# Corrections to the MgO strain in a flat MgO/FeO/MgO membrane

In a coherent, free-standing membrane, the larger FeO lattice stretches the MgO. We compared four effects on this strain, using linear force balance without surface stress as the baseline. Both surface-stress lines in Fig. 1 fall in inverse proportion to the FeO thickness $h_2$. The stiffness of the whole membrane divides both the misfit strain and the surface-induced shift, so it cancels from their ratio. Thickening the MgO therefore does not reduce the relative effect of surface stress; thickening the FeO does.

Where the dashed blue line meets the dotted line, surface stress cancels the MgO tension; further left, the MgO is compressed. The two faces together then supply 10 N/m. Dividing this by the thickness at the crossing gives about 5 GPa, the stress FeO would carry if it took up the whole misfit.

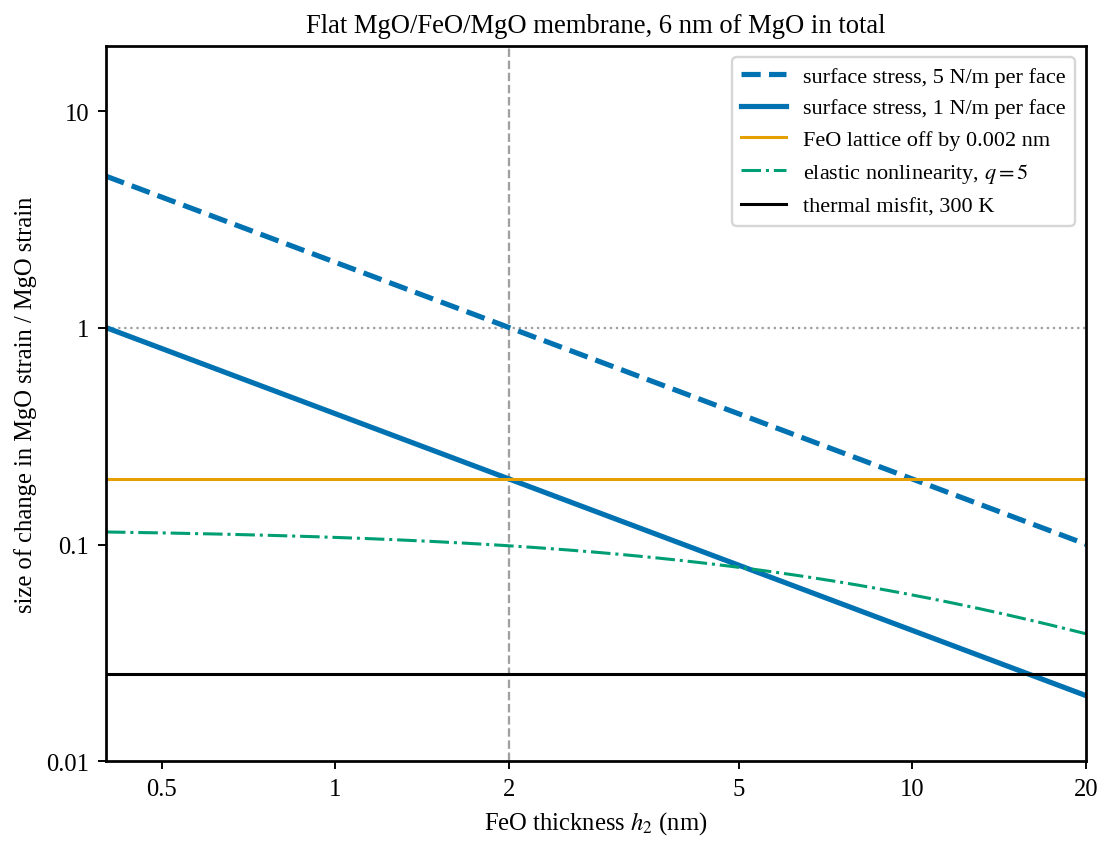

**Figure 1.** Size of each change in MgO strain, relative to the baseline strain, for 6 nm of MgO in total. Signs are omitted. Inputs are rounded estimates: the surface stresses are illustrative, and $q$ sets the nonlinearity in $\sigma=M\varepsilon(1-q\varepsilon)$, with stress $\sigma$, strain $\varepsilon$ and biaxial modulus $M$. Stress at the inner interfaces is omitted, and the layers are assumed free of dislocations at every thickness.

The leading effect changes where a blue line crosses the orange one. For thinner FeO, surface stress dominates; for thicker FeO, the uncertain FeO lattice parameter does. Raising the surface stress from 1 to 5 N/m moves this boundary to five times the thickness. Elastic nonlinearity stays below the orange line throughout, but matters for thin FeO if the strain is needed to better than about 10%. Thermal misfit is only about one eighth of the lattice uncertainty, and can be neglected until the FeO lattice parameter is known much more closely.